HYPERCOOLING LIMIT AND RECALESCENCE FRACTION

Student: A melt sits well below its melting point, and a crystal starts to grow in it. The solid is the stable phase there. Why shouldn't the whole melt freeze?

Lecturer: Because freezing releases heat, and in an isolated melt that heat stays inside. It warms the melt, which is called recalescence. We want the fraction that has frozen when the temperature is back at the melting point Tm, and the undercooling at which that fraction reaches one. Here are the premises.

(a) The film is one pure substance of fixed mass under constant pressure. No heat crosses its boundary, the only work is done against that pressure, and the film is at rest at the start and at the end.
(b) Solid and liquid have the same constant heat capacity c per unit mass, at constant pressure.
(c) Melting at Tm takes the enthalpy L > 0 per unit mass.
(d) Surfaces, interfaces, defects and strain contribute no enthalpy or entropy.
(e) The film starts as liquid at Ti = Tm − ΔT, with 0 < ΔT < Tm. A crystal nucleus of zero mass is present, the temperature is uniform at each stage, and freezing continues as long as it raises the entropy.

All fractions are mass fractions.

Student: What is conserved? I would have said energy.

Lecturer: At constant pressure p the first law without heat gives ΔU = −p ΔV. Hence Δ(U + pV) = 0, so the enthalpy is conserved. Set the enthalpy of the solid at Tm to zero. Integrating dh = c dT in each phase gives, per unit mass,

h_S(T) = c (T − Tm)
h_L(T) = L + c (T − Tm).     (1)

If a fraction x is solid and the film has temperature T, its enthalpy is

h = x h_S + (1 − x) h_L = c (T − Tm) + (1 − x) L.     (2)

At the start x = 0 and T = Tm − ΔT, so h = L − c ΔT. Equating this to (2) gives

c (T − Tm) + (1 − x) L = L − c ΔT,

and, solved for the temperature,

T(x) = Tm − ΔT + x L/c.     (3)

The temperature rises linearly with the frozen fraction.

Student: I object to L. It was defined at Tm, but the first crystals form at Tm − ΔT.

Lecturer: Subtract the two lines of (1). The difference h_L − h_S equals L at every temperature, because the two heat capacities are equal. Premise (b) answers your objection.

Student: Then put x = 1 into (3). I get a solid at Tm − ΔT + L/c, and the enthalpy balance is satisfied. What forbids it?

Lecturer: The first law doesn't, so we need the second. At constant pressure each phase has ds = c dT/T. At Tm the two phases are in equilibrium, so their Gibbs energies per unit mass are equal:

h_L − Tm s_L = h_S − Tm s_S, hence s_L − s_S = L/Tm at Tm.

Both phases gain the same c ln(T/Tm) on going from Tm to T. With the entropy of the solid at Tm set to zero, the film has

s = c ln(T/Tm) + (1 − x) L/Tm.     (4)

Now let x grow along the path (3), where dT/dx = L/c:

ds/dx = (c/T)(L/c) − L/Tm = L (1/T − 1/Tm).     (5)

This is positive for T < Tm, zero at T = Tm and negative for T > Tm. No heat crosses the boundary, so the entropy of the film cannot decrease. Freezing therefore proceeds while T < Tm, and it cannot carry the film above Tm.

Student: I'm not convinced. You look at small steps. Suppose the fully frozen state has more entropy than the initial liquid. Then the process as a whole would be allowed.

Lecturer: Let us compute that difference. Integrating (5) from x = 0 to x = 1 gives

s(1) − s(0) = c ln(1 + L/(c Ti)) − L/Tm.     (6)

Take L/c < Tm and set ΔT = L/c. Then Ti = Tm − L/c, and with u = L/(c Tm) the difference becomes c [−ln(1 − u) − u]. It is positive, since −ln(1 − u) > u for 0 < u < 1. By continuity it is still positive for ΔT slightly below L/c, so your supposition can be true.

Student: So the melt may freeze completely below the limit after all?

Lecturer: No, because the second law applies to each part of the process as well. To reach x = 1 the film must pass the stage at which T = Tm. From there on, (5) is negative, and the rest of the route would lower the entropy of a thermally isolated body. A positive total doesn't permit a forbidden last part.

Student: All right. Where does it stop?

Lecturer: There are two cases, according to whether the path (3) reaches Tm before the liquid is used up.

First case, ΔT ≤ L/c. Setting T(f) = Tm in (3) gives 0 = −ΔT + f L/c, so

f = c ΔT/L.     (7)

This is the recalescence fraction. The remaining fraction 1 − f is liquid at Tm, in equilibrium with the solid.

Second case, ΔT > L/c. Even at x = 1 the temperature (3) is below Tm. The derivative (5) is positive all the way, so the film freezes completely and ends as a solid at

T_end = Tm − ΔT + L/c < Tm.     (8)

At ΔT = L/c the two cases meet: f = 1 and the solid is at Tm. Complete freezing without heat extraction therefore requires

ΔT ≥ L/c.     (9)

The undercooling L/c is the hypercooling limit. An initial temperature above absolute zero can meet it if L/c < Tm.

Student: You assumed a uniform temperature. Surely the crystal front is hotter than the melt far ahead of it.

Lecturer: Then drop uniformity during the process, and suppose that the film ends in equilibrium with both phases present. Divide it into small parts. Heat that leaves one part enters another, so these exchanges cancel in the sum, and the total enthalpy per unit mass is still L − c ΔT. Two phases in equilibrium at this pressure are at Tm, where (2) reads h = (1 − f) L. Equating the two gives (7) again. The history has dropped out because enthalpy is a function of state.

Student: And if the heat capacities differ? Which one belongs in (7)?

Lecturer: Call them c_L and c_S, both constant, and suppose again that the film ends at Tm with both phases present. The initial liquid has enthalpy L − c_L ΔT and the final mixture has (1 − f) L. Hence

f = c_L ΔT/L.     (10)

The heat capacity of the liquid belongs there.

Student: That looks wrong. The new solid has to be warmed too, so c_S must matter.

Lecturer: Follow your route and keep every term. Let the fraction f freeze at Ti. The latent heat at that temperature is L − (c_L − c_S) ΔT, so the heat released is

f [L − (c_L − c_S) ΔT].

Warming the mixture from Ti to Tm takes

[f c_S + (1 − f) c_L] ΔT.

Equate the two. The term f c_S ΔT stands on both sides and cancels. The term −f c_L ΔT also stands on both sides and cancels. What is left is f L = c_L ΔT, which is (10). The solid's heat capacity enters twice, once in the latent heat at Ti and once in the warming, and the two contributions compensate.

Student: One more objection. My film is metal on oxide, and the oxide takes up heat. Your film is isolated.

Lecturer: Return to equal heat capacities and let the film give the heat q per unit mass to the oxide, at constant pressure. Its enthalpy is then L − c ΔT − q. If it is at Tm with a solid fraction f, then (1 − f) L = L − c ΔT − q, so

f = (c ΔT + q)/L, for 0 ≤ q ≤ L − c ΔT.     (11)

With q = 0 this is (7). It reaches one at q = L − c ΔT = (1 − f₀) L, where f₀ is the isolated value (7). That is the heat the oxide must take up before the film is a complete solid at Tm. For a melt of density ρ and thickness d, the mass per unit area is ρ d, and the heat per unit area is

Q = ρ d (L − c ΔT).     (12)

Student: Then give me numbers for such a film.

Lecturer: Take a model metal film on oxide, with a melt thickness of 100 nm and an undercooling of 150 K. The material parameters are assumed: Tm = 900 K, L = 4 × 10⁵ J/kg, c = 1000 J/(kg K) and ρ = 2500 kg/m³. The results belong to this model. During recalescence the oxide takes up no heat.

The film starts at Ti = 750 K. The hypercooling limit is

L/c = 400 K,

so complete freezing in isolation would require a start at or below Tm − L/c = 500 K. The chosen undercooling is smaller than the limit, and (7) applies:

f = c ΔT/L = 0.375.

Student: Let me check that with (3). Freezing this fraction warms the film by f L/c = 150 K, which takes it from Ti back to Tm. And the rest?

Lecturer: The fraction 1 − f = 0.625 is still liquid at Tm. By (12) it freezes once the oxide has taken up

Q = 62.5 J/m²

from the film. Without that heat flow, the film remains a mixture of solid and liquid at its melting point.

Undercoolings of 150 K, 250 K and the limiting 400 K are compared here by the entropy change of the isolated film along the path (3), with Tm, L and c held at the model's values. For the two smaller undercoolings the entropy peaks before x = 1, and freezing stops at the peak; at the hypercooling limit it rises all the way to x = 1. The curve for 250 K answers your earlier objection: the fully frozen state has more entropy than the initial liquid, but the last part of the route to it leads downhill.

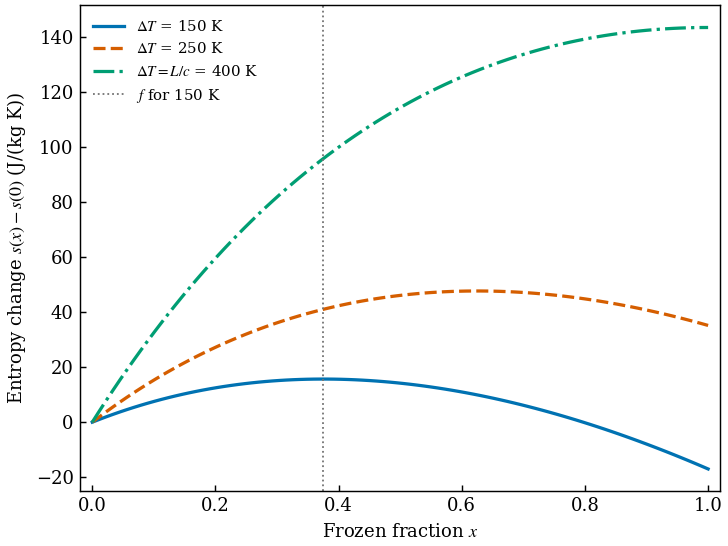

